Dear colleague,

Interleaving the junctions in your guide multiplies the phase shift per volt by $2w/P$, where $w$ is the core width and $P$ the full period of the doping pattern. It multiplies the junction capacitance by the same factor. This factor is the ratio of the junction areas. It is common to phase and capacitance because each unit of charge withdrawn from the core buys the same phase, whichever way the junction planes are turned. Here is the derivation, followed by the numbers for your guide.

\textbf{Geometry and premises.} The core has width $w$ along $x$, height $h$ along $y$ and length $L$ along the propagation direction $z$. I compare two layouts with the same acceptor density $N_A$ in their p parts and the same donor density $N_D$ in their n parts.

In the \emph{lateral} layout, one junction plane runs along the whole guide, normal to $x$. In the \emph{interleaved} layout, the junction planes are normal to $z$. Each period consists of a p section of length $aP$ and an n section of length $(1-a)P$, with $0<a<1$. The guide holds a whole number $M=L/P$ of periods and begins and ends in the middle of a p section.

The electrical premises are these:
\begin{itemize}
\item The junctions are abrupt, the dopants are fully ionised, and the depletion approximation holds: a depleted layer has no mobile carriers, and outside it the material is neutral.
\item The field in a depleted layer is normal to the junction plane.
\item Every p part is at the potential of the p contact and every n part at that of the n contact. The reverse voltage $V$ is counted positive, and $\psi$ is the built-in potential.
\item Only charge inside the core is counted. The connections outside it are left out of both the capacitance and the phase.
\end{itemize}

The optical premises are these:
\begin{itemize}
\item Removing the electrons of density $N_D$ raises the refractive index by $\eta_e N_D$, and removing the holes of density $N_A$ raises it by $\eta_h N_A$. The coefficients $\eta_e$ and $\eta_h$ belong to the chosen doping and wavelength.
\item The mode weights all points of the core equally. A uniform index rise $\delta n$ of the core raises the effective index by $\Gamma\,\delta n$, with the same $\Gamma$ in both layouts.
\item The phase is taken to first order in $\delta n$ for the forward wave, and reflections are left out.
\end{itemize}

With the wave written as $e^{i(\beta z-\omega t)}$ and $k_0=2\pi/\lambda$ for the vacuum wavelength $\lambda$, the optical premises give the phase added by depletion as
\begin{equation}
\varphi(V)=\frac{k_0\Gamma}{wh}\int_{\rm core}\delta n\,dx\,dy\,dz .
\label{phase}
\end{equation}
The reference is the same doped guide with no carriers removed. Its phase does not depend on $V$, so it drops out of every phase change.

\textbf{One junction.} Let $s$ be the coordinate normal to a junction plane, with p material at $s<0$ and n material at $s>0$. The depleted layer extends from $-x_p$ to $x_n$. With elementary charge $q$ and static permittivity $\varepsilon$, Gauss's law reads $dE/ds=\rho/\varepsilon$, where $\rho=-qN_A$ on the p side and $\rho=+qN_D$ on the n side. The field vanishes in the neutral material at both edges, so
\begin{equation}
E(s)=
\begin{cases}
-\dfrac{qN_A}{\varepsilon}(s+x_p), & -x_p<s<0,\\
-\dfrac{qN_D}{\varepsilon}(x_n-s), & 0<s<x_n .
\end{cases}
\end{equation}
Continuity at $s=0$ requires $N_Ax_p=N_Dx_n$. With the total depletion width $W=x_p+x_n$, this gives
\begin{equation}
x_p=\frac{N_D}{N_A+N_D}W,\qquad
x_n=\frac{N_A}{N_A+N_D}W .
\label{split}
\end{equation}
The potential rises from the p side to the n side by $\psi+V$. Integrating $-E$ across the layer gives
\begin{equation}
\psi+V=\frac{q}{2\varepsilon}\left(N_Ax_p^2+N_Dx_n^2\right)
=\frac{qN_*W^2}{2\varepsilon},\qquad
N_*=\frac{N_AN_D}{N_A+N_D},
\end{equation}
where the second form follows on inserting \eqref{split}. Hence
\begin{equation}
W(V)=\sqrt{\frac{2\varepsilon(\psi+V)}{qN_*}} .
\label{width}
\end{equation}

The donor charge uncovered per unit junction area is
\begin{equation}
\sigma=qN_Dx_n=qN_*W .
\label{sigma}
\end{equation}
An equal and opposite acceptor charge is uncovered on the p side. Differentiating $W^2=2\varepsilon(\psi+V)/(qN_*)$ gives $dW/dV=\varepsilon/(qN_*W)$, so the capacitance per unit junction area is
\begin{equation}
\frac{d\sigma}{dV}=qN_*\frac{dW}{dV}=\frac{\varepsilon}{W}.
\label{carea}
\end{equation}

\textbf{Phase follows charge.} The index rise integrated across the same junction is
\begin{equation}
\int\delta n\,ds=\eta_hN_Ax_p+\eta_eN_Dx_n
=(\eta_e+\eta_h)\frac{\sigma}{q},
\label{index}
\end{equation}
because $N_Ax_p$ and $N_Dx_n$ both equal $\sigma/q$. The optical effect of a unit area of junction is therefore proportional to its uncovered charge.

Let $A$ be the total junction area inside the core. If no depleted layer meets another layer or the edge of the core, each unit of area contributes the full amount \eqref{index}. The volume integral in \eqref{phase} is then $A(\eta_e+\eta_h)\sigma/q$. With the total charge $Q=\sigma A$,
\begin{equation}
\varphi=KQ,\qquad
K=\frac{k_0\Gamma(\eta_e+\eta_h)}{qwh}.
\label{K}
\end{equation}
The constant $K$ contains neither the orientation nor the number of the junction planes. Equal weighting of the core is essential to this step: it lets a depleted layer count the same wherever it lies. Differentiation gives
\begin{equation}
\frac{d\varphi}{dV}=KC,\qquad C=\frac{dQ}{dV}=\frac{\varepsilon A}{W}.
\label{slope}
\end{equation}
At a common bias both layouts have the same $W$, so the comparison reduces to one of areas.

\textbf{Counting area.} The lateral plane has area $A_{\rm lat}=Lh$. Each interleaved plane has area $wh$. Every period contains two of them, one where p gives way to n and one where n gives way to p, so there are $2M=2L/P$ planes in all. Hence
\begin{equation}
A_{\rm int}=\frac{2L}{P}\,wh,\qquad
G\equiv\frac{A_{\rm int}}{A_{\rm lat}}=\frac{2w}{P}.
\label{gain}
\end{equation}
Together with \eqref{K} and \eqref{slope}, this gives the result:
\begin{equation}
\frac{(d\varphi/dV)_{\rm int}}{(d\varphi/dV)_{\rm lat}}
=\frac{C_{\rm int}}{C_{\rm lat}}=\frac{2w}{P},
\qquad
\left(\frac{d\varphi}{dQ}\right)_{\rm int}
=\left(\frac{d\varphi}{dQ}\right)_{\rm lat}=K .
\label{result}
\end{equation}
The split $a$ between p and n lengths has dropped out. Interleaving raises the phase per volt if $P<2w$ and lowers it if $P>2w$. The same factor holds for a finite voltage step, since $\varphi=K\sigma(V)A$ at each end of the step.

\textbf{How far the period can shrink.} A p section is depleted from both ends, and so is an n section. The layers stay apart if
\begin{equation}
2x_p<aP,\qquad 2x_n<(1-a)P .
\label{separate}
\end{equation}
Adding the two conditions gives $P>2W$, and therefore
\begin{equation}
G<\frac{w}{W}.
\label{bound}
\end{equation}
Conversely, for any $P>2W$ the choice $a=x_p/W$ satisfies both conditions, so $G$ can be brought as close to $w/W$ as desired. Since $W$ grows with $V$, the largest reverse voltage in the drive sets the limit. The lateral layout has its own condition: its depleted layer must fit inside the core, which requires $W<w$. The bound in \eqref{bound} then exceeds one, so some interleaved period improves on the lateral junction.

\textbf{What the capacitance costs.} Suppose you want the same phase per volt from both layouts at the same bias. By \eqref{slope} they must then have the same total capacitance. The interleaved guide reaches it in the length
\begin{equation}
L_{\rm int}=\frac{L_{\rm lat}}{G}=\frac{P}{2w}L_{\rm lat},
\label{short}
\end{equation}
provided that this is a whole number of periods. For $G>1$ the gain is thus a shorter device, while the capacitance needed for the task stays the same.

The same holds for energy. A phase change $\Delta\varphi$ requires the charge $\Delta Q=\Delta\varphi/K$. If a source held at the final voltage $V_2$ supplies that charge, it delivers the energy $V_2\Delta\varphi/K$ in either layout.

\textbf{Your guide.} Take $w=500$ nm, $P=800$ nm and equal p and n sections, $a=1/2$. Let the guide be $L=1$ mm long, which is 1250 periods, and let the wavelength be 1550 nm and the reverse bias 2 V. The static dielectric constant of silicon is 11.7 at 300 K (compiled value, Ioffe Institute).

The remaining parameters are assumed, so the results below are those of the model:
\begin{itemize}
\item core height $h=220$ nm and mode factor $\Gamma=1$;
\item acceptor density 5 × 10¹⁷ cm$^{-3}$ and donor density 10¹⁸ cm$^{-3}$;
\item built-in potential $\psi=0.9$ V;
\item index coefficients $\eta_e=1$ nm$^3$ and $\eta_h=2.5$ nm$^3$.
\end{itemize}

Equation \eqref{width} gives $W=106$ nm, divided into $x_p=70.7$ nm and $x_n=35.4$ nm. Both lie below $P/4=200$ nm, so \eqref{separate} is met. Both also lie below $w/2$, so a lateral junction in the middle of the core keeps its depleted layer inside. The area ratio is
\begin{equation}
G=\frac{2w}{P}=1.25.
\end{equation}
The two layouts, each 1 mm long, compare as follows:

\begin{center}
\begin{tabular}{lcc}
 & lateral & interleaved\\
\hline
capacitance (pF) & 0.215 & 0.269\\
phase per volt (rad/V) & 0.173 & 0.216\\
phase per charge (rad/pC) & 0.805 & 0.805
\end{tabular}
\end{center}

By \eqref{short}, an interleaved guide of 0.800 mm, or 1000 periods, has the same phase per volt and the same capacitance as the lateral guide of 1 mm. At this bias \eqref{bound} limits the gain to values below 4.71, with the period above 212 nm and the section lengths in the ratio $x_p:x_n$.

The interleaved layout is compared with the lateral one in the figure, which shows the phase per volt of both against the period $P$, for $L=1$ mm, $w=500$ nm and a reverse bias of 2 V, with the doping and the other parameters as above. The interleaved curve, which applies to periods that divide $L$, falls as $1/P$ and crosses the lateral value at $P=2w$. It holds only to the right of $P=2W$, where the depleted layers can be kept apart by a suitable choice of $a$.

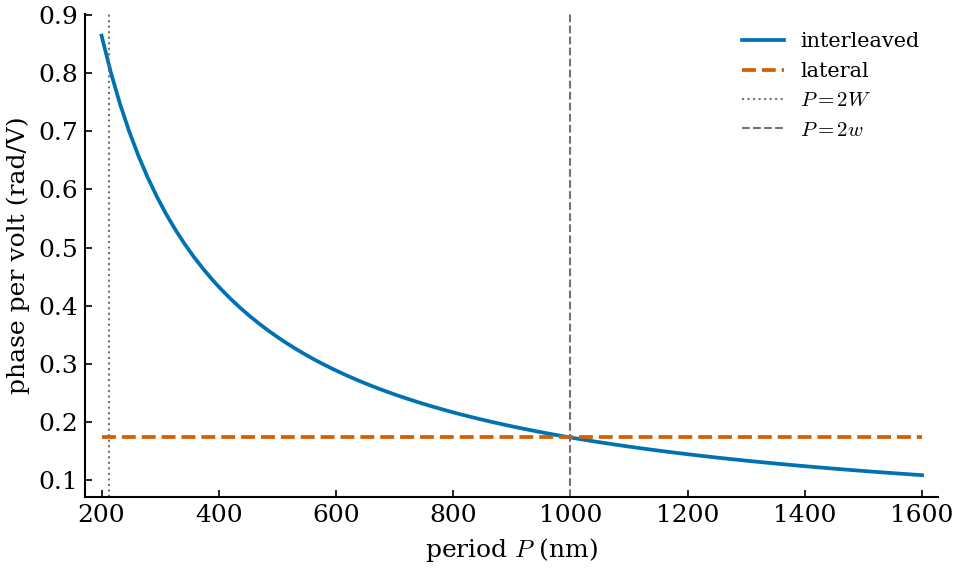

